\section*{Random-singlet fixed point by strong-disorder renormalisation}

\subsection*{Models and premises}

Two infinite spin chains share one renormalisation flow. The singlet chain (model S) has spins $1/2$ in units of $\hbar$,
\begin{equation}
H_S=\sum_i J_i\,\mathbf S_i\cdot\mathbf S_{i+1},\qquad J_i>0,
\end{equation}
and the transverse-field Ising chain (model I) has Pauli matrices,
\begin{equation}
H_I=-\sum_i h_i\,\sigma^x_i-\sum_i J_i\,\sigma^z_i\sigma^z_{i+1},\qquad h_i,J_i>0 .
\end{equation}
The letter $K$ stands for any energy in these sums. In model I fields and bonds alternate along the chain of energies. The premises are as follows.
\begin{enumerate}
\item All $K$ are independent, with the density $(K/\Omega_0)^{1/D-1}/(D\Omega_0)$ on $0<K<\Omega_0$. In model I fields and bonds have the same density, so that $\langle\ln h\rangle=\langle\ln J\rangle$, which is the critical point.
\item The largest energy is removed at each step, and its neighbours act in second-order perturbation theory.
\item In model S a constant $\ln 2$ is dropped beside logarithmic energies whose mean grows without limit.
\item At temperature $T$ the removed degrees of freedom are in their ground state, and those left at $\Omega=k_BT$ are free.
\end{enumerate}

\subsection*{Statement}

Let $\Omega$ be the largest remaining energy, $\zeta=\ln(\Omega/K)$ and $G=D+\ln(\Omega_0/\Omega)$. The removal of $K_0$ between $K_1$ and $K_2$ creates
\begin{equation}
K'=\frac{K_1K_2}{m\,K_0},\qquad m=2\ \text{(S)},\quad m=1\ \text{(I)}. \label{rule}
\end{equation}
The distribution of $\zeta$ and the remaining fraction $n$ of the energies are
\begin{equation}
P(\zeta)=\frac{e^{-\zeta/G}}{G},\qquad n=\frac{D^2}{G^2}. \label{fp}
\end{equation}
In the variable $\zeta/G$ the distribution does not change: this is the fixed point. For $\Omega\to0$, $G/\ln(\Omega_0/\Omega)\to1$. The consequences at leading order are:
\begin{itemize}
\item in both models, a specific heat $C\propto1/|\ln T|^3$;
\item in model S, a susceptibility $\chi\propto1/(T\ln^2T)$, a mean correlation of magnitude $\propto1/r^2$, a typical one $\sim e^{-c\sqrt r}$, and an entanglement entropy $(\ln2/3)\ln L$ of a block of $L$ spins;
\item in model I, an entanglement entropy $(\ln2/12)\ln L$ across the middle of an open chain of $L$ spins.
\end{itemize}

\subsection*{Proof of the decimation rule}

Let $V$ carry the ground level of the strong term entirely into a level higher by $\Delta$. The second-order effective Hamiltonian is then $-\langle V^2\rangle/\Delta$, with the average taken in the ground level.

\emph{Model S.} The strong bond $J_0$ joins spins 2 and 3. Their ground state is the singlet $|s\rangle$, and the triplet lies $\Delta=J_0$ higher. Since $\mathbf S_3|s\rangle=-\mathbf S_2|s\rangle$,
\begin{equation}
V|s\rangle=(J_1\mathbf S_1\cdot\mathbf S_2+J_2\mathbf S_3\cdot\mathbf S_4)|s\rangle
=\mathbf A\cdot\mathbf S_2|s\rangle,\qquad \mathbf A=J_1\mathbf S_1-J_2\mathbf S_4 .
\end{equation}
This state is a triplet of spins 2 and 3. With $\langle s|S_2^aS_2^b|s\rangle=\delta_{ab}/4$,
\begin{equation}
H_{\rm eff}=-\frac{\mathbf A^2}{4J_0}=\text{const}+\frac{J_1J_2}{2J_0}\,\mathbf S_1\cdot\mathbf S_4 .
\end{equation}

\emph{Model I, strong field $h_0$ on spin 2.} The ground state has $\sigma_2^x=1$, and $\Delta=2h_0$. With $V=-\sigma^z_2(J_1\sigma^z_1+J_2\sigma^z_3)$,
\begin{equation}
H_{\rm eff}=-\frac{(J_1\sigma^z_1+J_2\sigma^z_3)^2}{2h_0}=\text{const}-\frac{J_1J_2}{h_0}\,\sigma^z_1\sigma^z_3 .
\end{equation}

\emph{Model I, strong bond $J_0$ between spins 2 and 3.} The ground level is the doublet $\sigma^z_2\sigma^z_3=1$, and $\Delta=2J_0$. With $V=-h_1\sigma^x_2-h_2\sigma^x_3$,
\begin{equation}
H_{\rm eff}=-\frac{(h_1\sigma^x_2+h_2\sigma^x_3)^2}{2J_0}=\text{const}-\frac{h_1h_2}{J_0}\,\sigma^x_2\sigma^x_3 .
\end{equation}
The product $\sigma^x_2\sigma^x_3$ flips the doublet, so the pair is one cluster in the field $h_1h_2/J_0$. This proves (\ref{rule}).

\subsection*{Proof of the fixed point}

At removal $K_0=\Omega$, and (\ref{rule}) reads $\zeta'=\zeta_1+\zeta_2+\ln m$. By premise 3 the last term is dropped; it is zero in model I. Give every original energy the length $l=1$. A new energy has the length
\begin{equation}
l'=l_1+l_0+l_2 .
\end{equation}
In model S, $l$ is the distance between the two spins of the bond.

Put $\Gamma=\ln(\Omega_0/\Omega)$. When $\Gamma$ grows by $d\Gamma$, every $\zeta$ falls by $d\Gamma$, and the fraction $P(0)\,d\Gamma$ of the energies reaches zero and is removed. Each removal takes out three energies and adds one, so
\begin{equation}
\frac{dn}{d\Gamma}=-2P(0)\,n . \label{n}
\end{equation}
Neighbours stay independent, because the choice of $K_0$ uses its own value and the new energy is built from removed ones. In model I a removed energy has neighbours of the other kind and creates one of that kind, so the two kinds keep equal distributions.

Let $P(\zeta,l)$ be the joint distribution and $\hat P(\zeta,s)=\sum_l e^{-sl}P(\zeta,l)$. The balance for $n\hat P$ contains the drift, the loss $-2P(0)n\hat P$ of neighbours and the gain from new energies. By (\ref{n}) the loss cancels against the change of $n$, which leaves
\begin{equation}
\frac{\partial\hat P}{\partial\Gamma}=\frac{\partial\hat P}{\partial\zeta}
+\hat P(0,s)\int_0^\zeta\hat P(\zeta_1,s)\,\hat P(\zeta-\zeta_1,s)\,d\zeta_1 .
\end{equation}
Insert $\hat P=Y e^{-u\zeta}$ with $Y$ and $u$ independent of $\zeta$. The integral is $Y^2\zeta e^{-u\zeta}$, and comparison of the powers of $\zeta$ gives
\begin{equation}
\frac{dY}{d\Gamma}=-uY,\qquad \frac{du}{d\Gamma}=-Y^2 .
\end{equation}
Premise 1 supplies a start of this form, $Y=e^{-s}/D$ and $u=1/D$ at $\Gamma=0$.

For $s=0$ one has $Y=u$ at the start and therefore later, so $du/d\Gamma=-u^2$ and $u=1/(D+\Gamma)=1/G$. This is $P(\zeta)$ in (\ref{fp}). Equation (\ref{n}) becomes $dn/dG=-2n/G$ with $n=1$ at $G=D$, which gives $n=D^2/G^2$.

The share of neighbours with $\zeta<a$ is $1-e^{-a/G}\le a/G$. It tends to zero for every fixed $a$, so the perturbative step of premise 2 improves along the flow.

For $s>0$ the difference $u^2-Y^2=\kappa^2$ is conserved, with $\kappa^2=(1-e^{-2s})/D^2$. For $s\to0$ at fixed $sG^2$, $\kappa^2\to2s/D^2$ and
\begin{equation}
Y=\frac{\kappa}{\sinh\kappa G},\qquad u=\kappa\coth\kappa G . \label{yu}
\end{equation}

\subsection*{Lengths of the removed energies}

Let $\lambda=1/n=G^2/D^2$, $y=l/\lambda$ and $s=t/\lambda$, so that $\kappa G=\sqrt{2t}$. For all energies the transform of the length distribution is $Y/u=1/\cosh\sqrt{2t}=1-t+\dots$. Their mean length is $\lambda$, as it must be for energies that fill the chain. For the energies being removed, $\zeta=0$ and the normalised transform is
\begin{equation}
GY=\frac{\sqrt{2t}}{\sinh\sqrt{2t}}=1-\frac t3+\dots,\qquad \langle y\rangle=\frac13 .
\end{equation}
Let $g(y)$ be the distribution of $y$ at removal. Removals occur at the rate $n/G$ per original energy, so the density of removed energies of large length $l$, smoothed over $l$, is
\begin{equation}
q(l)=\int\frac{D^2}{G^3}\,\frac{D^2}{G^2}\,g\!\left(\frac{lD^2}{G^2}\right)dG
=\frac1{2l^2}\int_0^\infty y\,g(y)\,dy=\frac1{6l^2}. \label{q}
\end{equation}
The second step uses $y=lD^2/G^2$ and $dG/G=-dy/(2y)$. The disorder width $D$ has cancelled.

\subsection*{Proof of the consequences}

\emph{Thermodynamics.} Let $G_T=D+\ln(\Omega_0/k_BT)$. By premise 4, $n=D^2/G_T^2$ free two-state objects remain per original spin: spins in model S and clusters in model I. The entropy per spin is $nk_B\ln2$. Since $T\,dG_T/dT=-1$,
\begin{equation}
C=T\frac{d}{dT}\left(\frac{D^2k_B\ln2}{G_T^2}\right)=2k_B\ln2\,\frac{D^2}{G_T^3}. \label{c}
\end{equation}
In model S each free spin with moment operator $\mu S^z$ has the Curie susceptibility $\mu^2/(4k_BT)$, so per original spin
\begin{equation}
\chi=\frac{\mu^2}{4k_BT}\,\frac{D^2}{G_T^2}.
\end{equation}
In model I joined spins add their moments, so this Curie count does not carry over.

\emph{Mean correlation, model S.} The ground state built by the decimation is a product of singlets, each with $\langle\mathbf S_i\cdot\mathbf S_j\rangle=-3/4$. Lengths are sums of three odd numbers and hence odd. With the odd lengths taken as smoothly filled, (\ref{q}) puts $1/(3r^2)$ singlets per site on each odd $r$, and
\begin{equation}
\overline{\langle\mathbf S_i\cdot\mathbf S_{i+r}\rangle}=-\frac1{4r^2}\quad(r\ \text{odd}),\qquad 0\quad(r\ \text{even}).
\end{equation}

\emph{Typical correlation, model S.} Two unpaired spins are correlated through admixtures to the product state. First-order perturbation theory in $V$ gives a factor of order $J_1/J_0=e^{-\zeta_1}$ for each link passed, with $\zeta_1$ of mean $G$. Links over a given point form at the rate $(n/G)(\lambda/3)=1/(3G)$ per unit $G$. Up to the scale $G_r=D\sqrt r$, at which $\lambda=r$, the exponents add up to order
\begin{equation}
\int^{G_r}\frac{G}{3G}\,dG\propto\sqrt r .
\end{equation}
A typical correlation therefore scales as $e^{-c\sqrt r}$; this scaling estimate leaves $c>0$ open.

\emph{Entanglement, model S.} A singlet with one spin inside a block of $L$ spins contributes $\ln2$. For length $l$ there are $2\min(l,L)$ such positions, so
\begin{equation}
S_L=2\ln2\left[\int_1^L\frac{dl}{6l}+L\int_L^\infty\frac{dl}{6l^2}\right]+O(1)
=\frac{\ln2}{3}\ln L+O(1). \label{ent}
\end{equation}

\emph{Entanglement, model I.} A cluster whose field is removed is frozen in an equal superposition of its two aligned states, and contributes $\ln2$ to a cut with cluster spins on both sides. There are two energies per spin and half of the removed ones are fields, so the density of frozen clusters per spin is $q(l)$. Each crosses $(l-1)/2$ original bonds. In an open chain of $L$ spins $l$ is below $2L$, and the ends alter the count for $l$ of order $L$, which changes the integral by a bounded amount. For a cut in the middle,
\begin{equation}
S_{\rm cut}=\ln2\int_1^{2L}\frac l2\,\frac{dl}{6l^2}+O(1)=\frac{\ln2}{12}\ln L+O(1). \label{cut}
\end{equation}

\subsection*{Numerical illustration: critical Ising chain}

Take a model chain of kind I with the assumed upper energy $\Omega_0=$ 10 meV and the assumed disorder width $D=$ 1, for which fields and bonds are uniformly distributed between zero and $\Omega_0$.

At $T=$ 0.1 K the flow has reached $G_T=$ 8.06. By (\ref{fp}) there are 0.0154 free clusters per spin, or one cluster per 64.9 spins. Of the remaining fields and bonds, the fraction 0.751 lies below $k_BT/10$. Equation (\ref{c}) gives a specific heat of 0.00265 $k_B$ per spin.

At $T=$ 0.01 K the values are $G_T=$ 10.4, 0.00932 clusters per spin and 0.00125 $k_B$ per spin. The tenfold cooling has divided the specific heat by 2.13.

The specific heat (\ref{c}) lies below its leading form $2k_B\ln2\,D^2/\ln^3(\Omega_0/k_BT)$ at every temperature shown, and the two approach each other only slowly on cooling. Both are plotted per spin against $T$ for $\Omega_0=$ 10 meV and $D=$ 1. The leading form is too large by a factor of 1.49 at 0.1 K and still by 1.36 at 0.01 K.

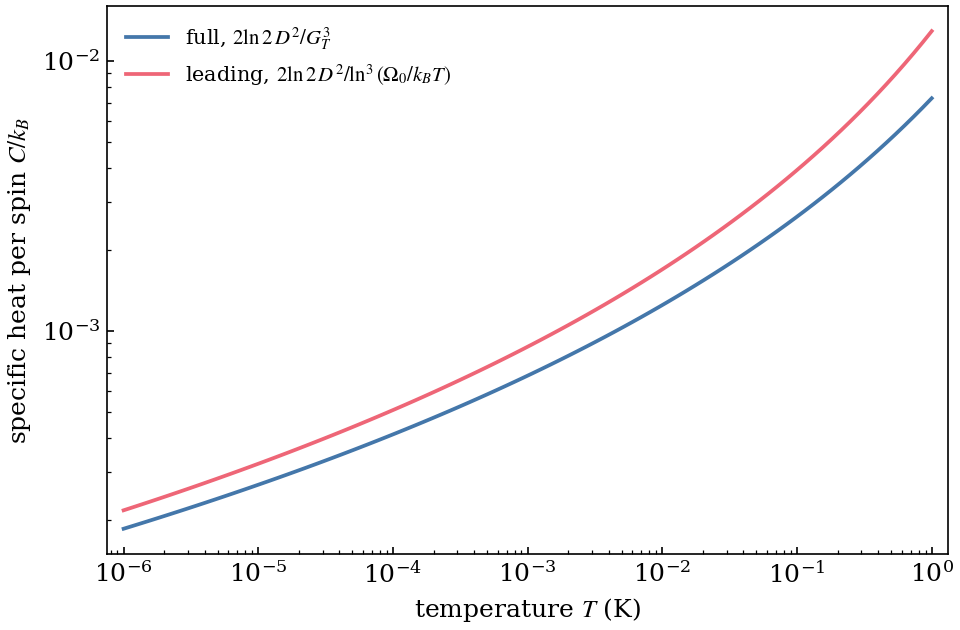

For the ground state of open chains, (\ref{cut}) gives the leading growth of the entropy across the middle. From $L=$ 100 to $L=$ 10000 spins it is $(\ln2/12)\ln(L_b/L_a)=$ 0.266, with $L_a$ and $L_b$ the two lengths.